\section*{Algebraic coherence decay at a charge-noise sweet spot}

\subsection*{1. Premises and conventions}

A qubit has eigenstates $|+\rangle$ (upper) and $|-\rangle$ (lower), separated by the energy $\hbar\omega(\epsilon)$. Here $\omega$ is an angular frequency and a smooth function of the detuning $\epsilon$, which is an energy. An experiment consists of many runs, each with free evolution for a time $t\ge 0$.

\begin{itemize}
\item[(P1)] The evolution within a run is unitary. There is no relaxation, and no parameter other than $\epsilon$ fluctuates.
\item[(P2)] The noise is quasistatic: $\epsilon$ is constant within a run and is drawn anew for each run.
\item[(P3)] The noise is Gaussian, with zero mean and rms value $s$. Thus $\epsilon=sx$, and the average over runs is
\begin{equation}
\langle f\rangle=\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{\infty}f(x)\,e^{-x^2/2}\,dx .
\label{eq:avg}
\end{equation}
\item[(P4)] The point $\epsilon=0$ is a sweet spot, $\omega'(0)=0$, with curvature $K=\omega''(0)\neq0$. The frequency is taken to second order,
\begin{equation}
\omega(\epsilon)=\omega_0+\tfrac12K\epsilon^2 .
\label{eq:quad}
\end{equation}
\end{itemize}

By (P1) and (P2), the density-matrix element $\rho_{+-}=\langle+|\rho|-\rangle$ in the eigenbasis of a given run evolves as $\rho_{+-}(t)=\rho_{+-}(0)\,e^{-i\omega(\epsilon)t}$. Define the coherence function as the mean of this phase factor in the frame rotating at $\omega_0=\omega(0)$:
\begin{equation}
W(t)=\left\langle e^{-i[\omega(\epsilon)-\omega_0]t}\right\rangle .
\label{eq:Wdef}
\end{equation}
Each run contributes a number of unit modulus, so any decay of $|W|$ comes from the spread of frequencies between runs. We write $W_{\rm q}$ for $W$ evaluated with the quadratic form \eqref{eq:quad}. Section 7 derives the leading difference between the two for the charge qubit.

\subsection*{2. The double-dot charge qubit}

One electron occupies the left or the right dot, $|L\rangle$ or $|R\rangle$, with $\sigma_z=|L\rangle\langle L|-|R\rangle\langle R|$. The tunnel coupling $t_c>0$ is defined as the off-diagonal matrix element:
\begin{equation}
H=\frac{\epsilon}{2}\,\sigma_z+t_c\,\sigma_x ,\qquad \Delta\equiv2t_c .
\end{equation}
The Pauli matrices anticommute, so $H^2=(\epsilon^2+\Delta^2)/4$. Since $H$ is traceless, its eigenvalues are $\pm E/2$, with
\begin{equation}
E=\hbar\omega(\epsilon)=\sqrt{\epsilon^2+\Delta^2}.
\label{eq:hyp}
\end{equation}
Differentiate twice:
\begin{equation}
\omega'=\frac{\epsilon}{\hbar E},\qquad
\omega''=\frac{\Delta^2}{\hbar E^3}.
\label{eq:derivs}
\end{equation}
Zero detuning is therefore a sweet spot, with
\begin{equation}
\omega_0=\frac{\Delta}{\hbar},\qquad K=\frac{1}{\hbar\Delta}=\frac{1}{2\hbar t_c}.
\label{eq:K}
\end{equation}

To connect $W$ with an observable, start each run in $|L\rangle$ and read the charge at time $t$. Because $H^2=E^2/4$, the propagator is
\begin{equation}
e^{-iHt/\hbar}=\cos\frac{\omega t}{2}-i\,\frac{\epsilon\sigma_z+\Delta\sigma_x}{E}\,\sin\frac{\omega t}{2}.
\end{equation}
The probability of finding the electron on the right is $P_R=(\Delta/E)^2\sin^2(\omega t/2)$. With $\Delta^2/E^2=1-\epsilon^2/E^2$, the charge polarization of the run is
\begin{equation}
1-2P_R=\cos\omega t+\frac{\epsilon^2}{E^2}\,(1-\cos\omega t).
\end{equation}
The last term comes from the tilt of the eigenbasis and lies between $0$ and $2\epsilon^2/\Delta^2$. Averaging over runs gives
\begin{equation}
\langle1-2P_R\rangle=\mathrm{Re}\!\left[e^{-i\omega_0t}W(t)\right]+r(t),
\qquad 0\le r(t)\le\frac{2s^2}{\Delta^2}.
\label{eq:signal}
\end{equation}
Up to this bounded term, $|W|$ is the envelope of the charge oscillation and the argument of $W$ sets its phase.

\subsection*{3. The Gaussian average}

Return to general $K$. Define a rate, a dimensionless time and a complex parameter:
\begin{equation}
\Gamma=Ks^2,\qquad \tau=\Gamma t,\qquad z=1+i\tau .
\end{equation}
Both $\Gamma$ and $\tau$ carry the sign of $K$. By (P4) the frequency offset of a run is
\begin{equation}
\delta\equiv\omega-\omega_0=\tfrac12\Gamma x^2 .
\label{eq:delta}
\end{equation}
Insert this into \eqref{eq:Wdef}. The phase factor combines with the Gaussian weight of \eqref{eq:avg}, so that $W_{\rm q}=I_0$, where
\begin{equation}
I_n=\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{\infty}x^{2n}\,e^{-zx^2/2}\,dx ,\qquad n=0,1,2,\dots
\end{equation}
These integrals converge absolutely because $\mathrm{Re}\,z=1$. The function $x^{2n+1}e^{-zx^2/2}$ vanishes at both ends of the axis, so its derivative integrates to zero. This gives $zI_{n+1}=(2n+1)I_n$, and in particular
\begin{equation}
I_1=\frac{I_0}{z},\qquad I_2=\frac{3I_0}{z^2}.
\label{eq:moments}
\end{equation}

The $\tau$ derivative of the integrand of $I_0$ is bounded in modulus by the integrable function $x^2e^{-x^2/2}$. We may therefore differentiate under the integral:
\begin{equation}
\frac{dI_0}{d\tau}=-\frac{i}{2}\,I_1=-\frac{i}{2(1+i\tau)}\,I_0 ,\qquad I_0\big|_{\tau=0}=1 .
\end{equation}
Integration gives $\ln I_0=-\tfrac12\ln(1+i\tau)$. The point $1+i\tau$ stays in the right half-plane, so continuity from $\tau=0$ selects the principal branch:
\begin{equation}
W_{\rm q}(t)=\left(1+iKs^2t\right)^{-1/2}.
\label{eq:main}
\end{equation}

\subsection*{4. Magnitude, dephasing time and phase}

In polar form $z=(1+\tau^2)^{1/2}e^{i\arctan\tau}$. Writing $W_{\rm q}=|W_{\rm q}|\,e^{-i\varphi}$, we obtain from (P1)--(P4)
\begin{equation}
\boxed{\;|W_{\rm q}(t)|=\left[1+(Ks^2t)^2\right]^{-1/4},\qquad
\varphi(t)=\tfrac12\arctan(Ks^2t).\;}
\label{eq:result}
\end{equation}
The oscillating part of \eqref{eq:signal} becomes $|W_{\rm q}|\cos(\omega_0t+\varphi)$.

\paragraph{Limits.} Expanding the magnitude for small and for large $|\tau|$ gives
\begin{equation}
|W_{\rm q}|=1-\frac{\tau^2}{4}+O(\tau^4),\qquad
|W_{\rm q}|=|\tau|^{-1/2}\left[1+O(\tau^{-2})\right].
\label{eq:limits}
\end{equation}
The decay starts quadratically and crosses over, at $t\sim1/|\Gamma|$, to a power law. In this tail, halving the coherence takes a fourfold increase of $t$.

\paragraph{Dephasing time.} Define $T_2^*$ by $|W_{\rm q}(T_2^*)|=1/e$. Then $1+\tau^2=e^4$, and
\begin{equation}
T_2^*=\frac{\sqrt{e^4-1}}{|K|s^2}\approx\frac{7.32}{|K|s^2}.
\label{eq:T2}
\end{equation}
For the charge qubit, \eqref{eq:K} gives $T_2^*=2\sqrt{e^4-1}\,\hbar t_c/s^2$. The dephasing time is proportional to the tunnel coupling and inversely proportional to the noise variance.

\paragraph{Mean frequency shift.} At $z=1$, \eqref{eq:moments} gives $\langle x^2\rangle=1$ and $\langle x^4\rangle=3$. From \eqref{eq:delta},
\begin{equation}
\boxed{\;\langle\omega\rangle-\omega_0=\langle\delta\rangle=\tfrac12Ks^2\;}
\label{eq:shift}
\end{equation}
and the variance is $\langle\delta^2\rangle-\langle\delta\rangle^2=(3-1)\Gamma^2/4=\Gamma^2/2$. Noise of zero mean shifts the mean frequency because both signs of $\epsilon$ move $\omega$ in the same direction.

\paragraph{Frequency of the averaged signal.} The instantaneous frequency of the averaged oscillation exceeds $\omega_0$ by
\begin{equation}
\frac{d\varphi}{dt}=\frac{\Gamma/2}{1+\Gamma^2t^2}.
\label{eq:chirp}
\end{equation}
This equals the mean shift \eqref{eq:shift} at $t=0$, is half as large at $t=1/|\Gamma|$, and tends to zero at long times. Hence $\varphi\approx\langle\delta\rangle t$ requires $|\Gamma|t\ll1$. In the tail the signal oscillates at $\omega_0$, with the constant phase offset $(\pi/4)\,\mathrm{sgn}\,K$.

\subsection*{5. Origin of the power law}

Take $K>0$; the opposite sign mirrors the distribution about $\delta=0$. Each $\delta>0$ arises from two values $x=\pm\sqrt{2\delta/\Gamma}$, and at both $|d\delta/dx|=\sqrt{2\Gamma\delta}$. The probability density of the frequency offset is then
\begin{equation}
p(\delta)=\frac{2}{\sqrt{2\pi}}\,\frac{e^{-\delta/\Gamma}}{\sqrt{2\Gamma\delta}}
=\frac{e^{-\delta/\Gamma}}{\sqrt{\pi\Gamma\delta}},\qquad\delta>0,
\label{eq:density}
\end{equation}
and it vanishes for $\delta<0$. The line is one-sided, with an inverse-square-root edge at $\omega_0$.

By \eqref{eq:Wdef}, $W_{\rm q}$ is the Fourier transform of this density. With $\int_0^\infty\delta^{-1/2}e^{-b\delta}d\delta=\sqrt{\pi/b}$ for $\mathrm{Re}\,b>0$,
\begin{equation}
\int_0^\infty p(\delta)\,e^{-i\delta t}\,d\delta
=\frac{1}{\sqrt{\Gamma}}\left(\frac1\Gamma+it\right)^{-1/2},
\end{equation}
which is \eqref{eq:main} again. For $\Gamma t\gg1$ the term $1/\Gamma$, which comes from the exponential in \eqref{eq:density}, drops out of the bracket. The edge thus fixes both the exponent $-1/2$ and the phase $\pi/4$.

The same exponent follows from counting runs. The fraction that has accumulated less than one radian by the time $t$ is
\begin{equation}
\int_0^{1/t}p(\delta)\,d\delta=\mathrm{erf}\,\frac{1}{\sqrt{\Gamma t}}
\simeq\frac{2}{\sqrt{\pi\Gamma t}}\qquad(\Gamma t\gg1).
\end{equation}
These runs lie in the window $|\epsilon|<\sqrt{2/(Kt)}$ around the sweet spot, whose width shrinks as $t^{-1/2}$.

\subsection*{6. Operating point away from the sweet spot}

Keep \eqref{eq:quad}, but let the Gaussian in (P3) have the mean $\epsilon_0=ms$. With $x=\epsilon/s$ as before, complete the square in the exponent:
\begin{equation}
-\frac{(x-m)^2}{2}-\frac{i\tau x^2}{2}
=-\frac z2\left(x-\frac mz\right)^2-\frac{i\tau m^2}{2z}.
\end{equation}
The integrand is entire and decays at both ends of any horizontal strip. By Cauchy's theorem the complex shift $m/z$ leaves the integral unchanged, so the average is $z^{-1/2}\exp(-i\tau m^2/2z)$. Since $\mathrm{Re}(i\tau/z)=\tau^2/(1+\tau^2)$,
\begin{equation}
|W_{\rm q}(t;\epsilon_0)|=(1+\tau^2)^{-1/4}
\exp\!\left[-\frac{\epsilon_0^2}{2s^2}\,\frac{\tau^2}{1+\tau^2}\right].
\label{eq:offset}
\end{equation}
At long times the exponential tends to $\exp(-\epsilon_0^2/2s^2)$, the factor by which the offset lowers the probability density at $\epsilon=0$. The tail keeps its exponent and loses weight. For $|\epsilon_0|\ll s$, the magnitude in \eqref{eq:result} is recovered at all times.

For $|\tau|\ll1$ the exponential in \eqref{eq:offset} is $\exp[-(Dst)^2/2]$, where $D=K\epsilon_0$ is the local slope of $\omega$. This is the decay for a frequency linear in the noise, since completing the square in \eqref{eq:avg} gives
\begin{equation}
\left\langle e^{-iDsxt}\right\rangle=e^{-(Dst)^2/2}.
\end{equation}
Its $1/e$ time is $\sqrt2/(|D|s)$. For a charge qubit at $|\epsilon_0|\gg\Delta$ and $|\epsilon_0|\gg s$, the splitting \eqref{eq:hyp} becomes linear, with $|D|\to1/\hbar$ by \eqref{eq:derivs}. In that limit the $1/e$ time, and the gain from working at the sweet spot, are
\begin{equation}
T_{\rm lin}=\frac{\sqrt2\,\hbar}{s},\qquad
\frac{T_2^*}{T_{\rm lin}}=\sqrt{\frac{e^4-1}{2}}\;\frac{\Delta}{s}.
\label{eq:gain}
\end{equation}

\subsection*{7. Correction to the quadratic form}

Set $\epsilon_0=0$ again, drop the truncation \eqref{eq:quad}, and use the full splitting \eqref{eq:hyp}. With $\eta=s/\Delta$,
\begin{equation}
W(t)=\left\langle\exp\!\left[-i\omega_0t\left(\sqrt{1+\eta^2x^2}-1\right)\right]\right\rangle .
\label{eq:full}
\end{equation}
Introduce a variable $y$, with the sign of $x$, in which the phase is quadratic:
\begin{equation}
\sqrt{1+\eta^2x^2}-1=\tfrac12\eta^2y^2,\qquad
x=y\sqrt{1+\eta^2y^2/4}.
\end{equation}
The map is monotonic on the whole axis. By \eqref{eq:K}, $\omega_0\eta^2=\Gamma$, so the phase is $\tau y^2/2$. Collect the Jacobian and the remaining part of the Gaussian weight in a function $g$:
\begin{equation}
W=\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{\infty}g(y)\,e^{-zy^2/2}\,dy,\qquad
g(y)=\frac{1+\eta^2y^2/2}{\sqrt{1+\eta^2y^2/4}}\;e^{-\eta^2y^4/8}.
\end{equation}
The function $g$ does not depend on time. Its expansion is
\begin{equation}
g(y)=1+\frac{\eta^2}{8}\left(3y^2-y^4\right)+O(\eta^4).
\end{equation}
For $\eta\le1$, Taylor's theorem bounds the remainder by $\eta^4$ times a polynomial in $y$. Because $|e^{-zy^2/2}|=e^{-y^2/2}$, the integrated remainder is $O(\eta^4)$ uniformly in $t$. Now use \eqref{eq:moments} and $1/z-1/z^2=i\tau/z^2$:
\begin{equation}
W=W_{\rm q}\left[1+\frac{3\eta^2}{8}\,\frac{i\tau}{(1+i\tau)^2}\right]+O(\eta^4).
\end{equation}
The relative correction of order $\eta^2$ has the modulus
\begin{equation}
\frac{3\eta^2}{8}\,\frac{\tau}{1+\tau^2}\le\frac{3\eta^2}{16},
\label{eq:bound}
\end{equation}
with equality at $\tau=1$. It does not grow at long times. For the charge qubit under (P1)--(P3), the condition for using (P4) is therefore $s\ll2t_c$.

\subsection*{8. Numerical illustration}

Take a double-dot charge qubit at zero detuning with $t_c=20\,\mu$eV. Assume quasistatic Gaussian detuning noise with $s=2.0\,\mu$eV. This is a model parameter, and the following results are those of the model.

The gap is $\Delta=40\,\mu$eV, so $\omega_0/2\pi=9.67$ GHz and $\eta=0.050$. Equation \eqref{eq:K} gives
\begin{equation}
K=0.0380\ \mathrm{ns}^{-1}\,\mu\mathrm{eV}^{-2},\qquad
\frac1\Gamma=\frac{\hbar\Delta}{s^2}=6.58\ \mathrm{ns}.
\end{equation}
From \eqref{eq:shift} and \eqref{eq:T2}, the mean frequency shift and the dephasing time are
\begin{equation}
\frac{\langle\delta\rangle}{2\pi}=12.1\ \mathrm{MHz},\qquad
T_2^*=48.2\ \mathrm{ns}.
\end{equation}
At $t=T_2^*$ the phase offset is $\varphi=0.718$ rad, whereas a constant shift $\langle\delta\rangle$ would have accumulated 3.66 rad. The difference reflects the falling instantaneous frequency \eqref{eq:chirp}.

The table lists $\varphi$ and $|W_{\rm q}|$ from \eqref{eq:result}, together with $|W|$ from numerical integration of \eqref{eq:full}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$t$ (ns) & $\Gamma t$ & $\varphi$ (rad) & $|W_{\rm q}|$ & $|W|$ \\
\hline
5 & 0.760 & 0.325 & 0.8924 & 0.8927 \\
20 & 3.04 & 0.626 & 0.5591 & 0.5592 \\
50 & 7.60 & 0.720 & 0.3613 & 0.3613 \\
100 & 15.2 & 0.753 & 0.2563 & 0.2563 \\
\hline
\end{tabular}
\end{center}

In each row the relative difference of the two magnitudes is below the value $3\eta^2/16=0.047$\,\% of \eqref{eq:bound}. The term $r(t)$ in the charge signal \eqref{eq:signal} is at most $2\eta^2=0.50$\,\% of the initial polarization.

The coherence at the sweet spot bends over near $1/\Gamma=6.58$ ns into the power law $(\Gamma t)^{-1/2}$, a straight line on the logarithmic axes of the figure, and is already in this tail when it reaches $1/e$ at $T_2^*$. The curve is $|W_{\rm q}|$ from \eqref{eq:result} for $t_c=20\,\mu$eV and $s=2.0\,\mu$eV, and the tabulated values of $|W|$ fall on it. For an operating point displaced to $\epsilon_0=2s$, \eqref{eq:offset} gives a tail with the same slope, lower by the factor $e^{-2}$.

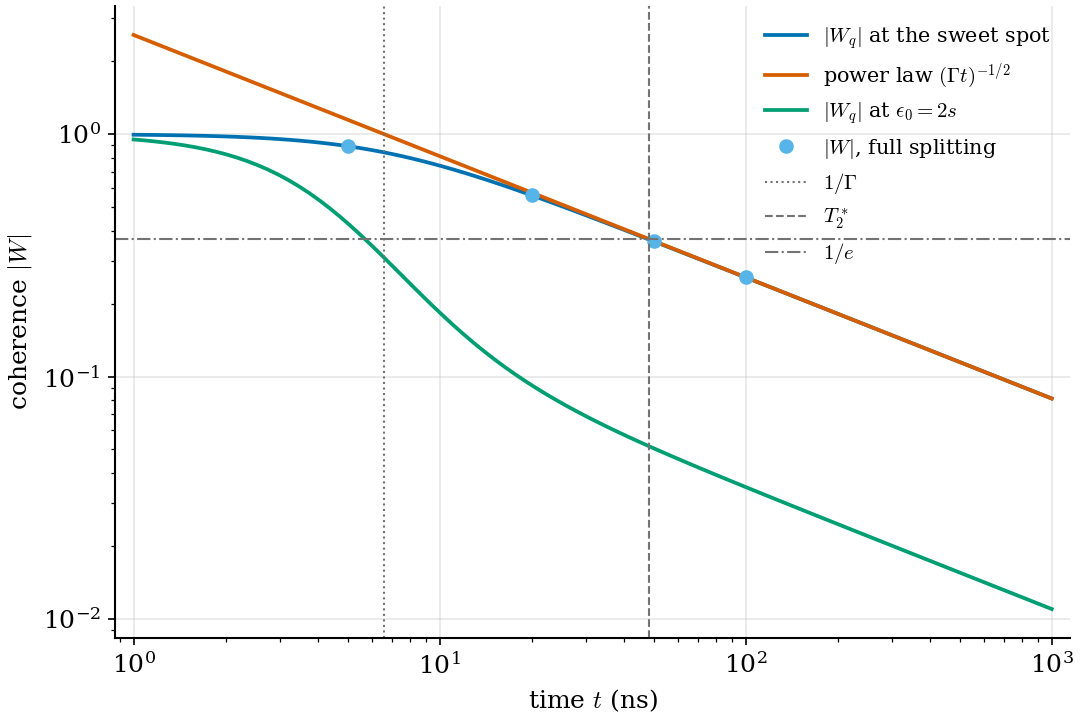

Far from the sweet spot the same noise gives $T_{\rm lin}=0.465$ ns by \eqref{eq:gain}. Operating at zero detuning lengthens the $1/e$ time by a factor of 104, and 466 periods of the charge oscillation fit within $T_2^*$.